PROBLEM: DIATTENUATION OF TWO FOLD MIRRORS IN A CATADIOPTRIC ArF LENS

A collimated ray bundle in a catadioptric ArF lens meets two flat aluminium fold mirrors with dielectric overcoats. The mirrors are represented by a model with these assumed data:

Mirror 1: Rₛ = 0.92, Rₚ = 0.90, Δ = 80°
Mirror 2: Rₛ = 0.96, Rₚ = 0.80, Δ = 10°

Here Rₛ = |rₛ|² and Rₚ = |rₚ|² are intensity reflectances, and Δ = arg rₚ − arg rₛ for the time factor exp(−iωt). The incident irradiance, measured normal to the ray, is E₀ = 100 W/m². The surrounding gas is the same, lossless and isotropic everywhere.

Conventions. The coefficients rₛ and rₚ are taken relative to the geometric reflection of the field vector at the surface, so that a perfect conductor has rₛ = rₚ. Geometric reflections preserve lengths. With them undone, both mirrors act in the transverse plane of the incoming ray, where x is the s direction and y the p direction of mirror 1. In this plane the s direction of mirror 2 is turned from x towards y by χ = 35° (given).

The Jones matrix is J = a₀ + a·σ, with complex a₀ and a = (a₁, a₂, a₃), and

σ₁ = [[1, 0], [0, −1]],  σ₂ = [[0, 1], [1, 0]],  σ₃ = [[0, −i], [i, 0]].

A star means complex conjugation, a dagger the conjugate transpose, and |a|² = |a₁|² + |a₂|² + |a₃|². The diattenuation is D = (E_max − E_min)/(E_max + E_min), where E_max and E_min are the extreme output irradiances over all pure input polarisations.

(a) Derive D in terms of a₀ and a.
(b) Find the Pauli coefficients of the mirror pair.
(c) Calculate D, E_max and E_min.
(d) Derive the first-order forms of diattenuation and retardance for small |a/a₀|, and compare them with the model's values.

SOLUTION

(a) Diattenuation

For complex vectors p and q, with no conjugation in the dot product, the Pauli matrices obey

(p·σ)(q·σ) = p·q + i(p × q)·σ.

Since the Pauli matrices are Hermitian, J† = a₀* + a*·σ. Multiplication gives

J†J = |a₀|² + a₀*(a·σ) + a₀(a*·σ) + (a*·σ)(a·σ)
    = t₀ + t·σ,

t₀ = |a₀|² + |a|²,
t = 2 Re(a₀* a) + i a* × a.

The vector t is real: with a = u + iv and u, v real, a* × a = 2i u × v, hence i a* × a = −2 u × v.

A normalised input Jones vector e has the real unit vector s = e†σe. Its output irradiance is

E = E₀ e†J†Je = E₀ (t₀ + t·s).

Every unit vector s belongs to some pure polarisation, so the extremes lie at s parallel and antiparallel to t:

E_max = E₀ (t₀ + |t|),  E_min = E₀ (t₀ − |t|).

Therefore

D = |t|/t₀ = |2 Re(a₀* a) + i a* × a| / (|a₀|² + |a|²).

No expansion in a was used. A common factor of a₀ and a cancels in D.

(b) Pauli coefficients of the mirror pair

For each mirror let ρ = rₚ/rₛ = √(Rₚ/Rₛ) exp(iΔ), and define

m = (rₛ + rₚ)/2,  c = (rₛ − rₚ)/(rₛ + rₚ) = (1 − ρ)/(1 + ρ).

Its matrix is m(1 + c n·σ), because the s and p polarisations have n·σ = +1 and −1. Rotation of the s direction by χ turns n by 2χ, so

n₁ = (1, 0, 0),  n₂ = (cos 2χ, sin 2χ, 0).

Light meets mirror 1 first, hence

J = m₁m₂ (1 + c₂ n₂·σ)(1 + c₁ n₁·σ) = m₁m₂ (b₀ + b·σ).

With n₂ × n₁ = (0, 0, −sin 2χ), the product rule gives

b₀ = 1 + c₁c₂ cos 2χ,
b₁ = c₁ + c₂ cos 2χ,
b₂ = c₂ sin 2χ,
b₃ = −i c₁c₂ sin 2χ.

Thus a₀ = m₁m₂b₀ and a = m₁m₂b. The dimensionless values are:

c₁: real part 0.00936, imaginary part −0.839
c₂: real part 0.0459, imaginary part −0.0873
b₀: real part 0.975, imaginary part −0.0135
b₁: real part 0.0251, imaginary part −0.869
b₂: real part 0.0431, imaginary part −0.0820
b₃: real part −0.0370, imaginary part 0.0684

(c) Diattenuation and irradiances

Let τ₀ and τ denote t₀ and t with the factor |m₁m₂|² removed. In components,

τ₁ = 2 Re(b₀* b₁) − 2 Im(b₂* b₃) = 0.0724,
τ₂ = 2 Re(b₀* b₂) − 2 Im(b₃* b₁) = 0.0255,
τ₃ = 2 Re(b₀* b₃) − 2 Im(b₁* b₂) = −0.145.

Their length is |τ| = 0.164, and τ₀ = |b₀|² + |b|² = 1.72. Hence

D = |τ|/τ₀ = 0.09519 = 9.52%.

If the cross product were omitted, the result would be 7.82%, which is too small. The real and imaginary parts of b are not parallel, so this term contributes.

The irradiances also need the common factor. For each mirror |m|² = Rₛ|1 + ρ|²/4, which gives

|m₁m₂|² = 0.465.

Consequently

E_max = E₀ |m₁m₂|² (τ₀ + |τ|) = 87.73 W/m²,
E_min = E₀ |m₁m₂|² (τ₀ − |τ|) = 72.48 W/m².

The determinant provides a check. The product of the two eigenvalues of J†J is |det J|², and |det J|² is the product of all four reflectances. Therefore

√(E_max E_min) = E₀ √(Rₛ₁Rₚ₁Rₛ₂Rₚ₂).

The left side is 79.74 W/m² and the right side is 79.74 W/m².

(d) First-order forms

For a₀ ≠ 0 write a/a₀ = u + iv, with u and v now the real and imaginary parts of this ratio. The result of part (a) becomes

D = |2u − 2 u × v| / (1 + |u|² + |v|²).

To first order in |a/a₀| this is

D ≈ 2|u| = 2|Re(a/a₀)|.

For the retardance, use the polar decomposition J = UH, with U unitary and H positive Hermitian. The retardance is the phase difference, between 0 and 180°, of the two eigenvalues of U. To first order,

J†J/|a₀|² ≈ 1 + 2u·σ,
H/|a₀| ≈ 1 + u·σ,
U ≈ (a₀/|a₀|)(1 + i v·σ).

Apart from their common phase, the eigenvalues of U have phases +|v| and −|v|. Hence

retardance ≈ 2|v| = 2|Im(a/a₀)|.

For the mirror pair the first-order diattenuation is 2|Re(b/b₀)| = 14.2%, larger than the 9.52% from part (c).

For a single mirror a/a₀ = c n, and its retardance is |Δ|. The first-order value 2|Im c| is 1.68 rad = 96.1° for mirror 1, against Δ = 80°. For mirror 2 it is 0.175 rad = 10.005°, against Δ = 10°.

The first-order retardance 2|Im c| is compared with the exact value |Δ| for a single mirror as Δ varies, with the reflectances of mirror 1, Rₛ = 0.92 and Rₚ = 0.90, held fixed. The two curves nearly coincide at small Δ, but the first-order form increasingly overestimates the retardance as Δ grows.

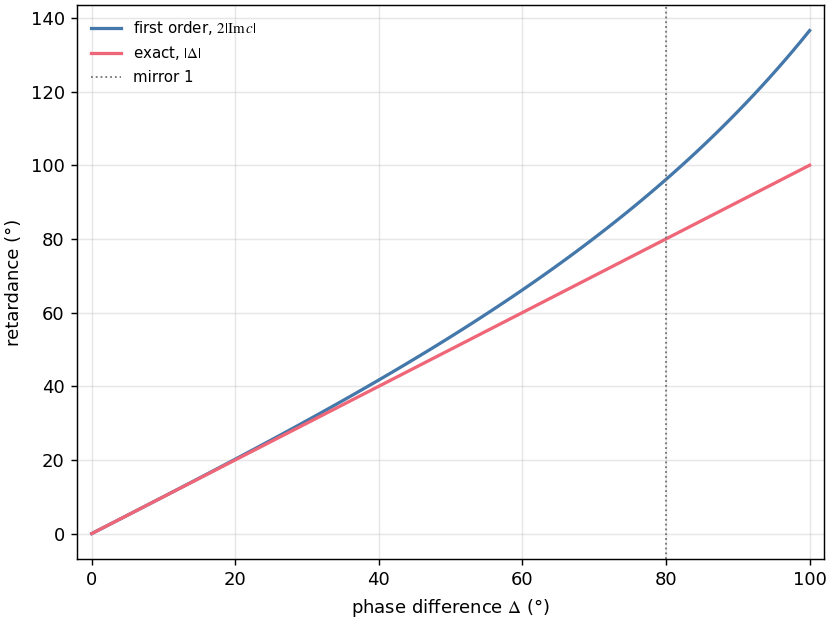

ANSWER

For the model mirror pair, D = 9.52%, E_max = 87.73 W/m² and E_min = 72.48 W/m².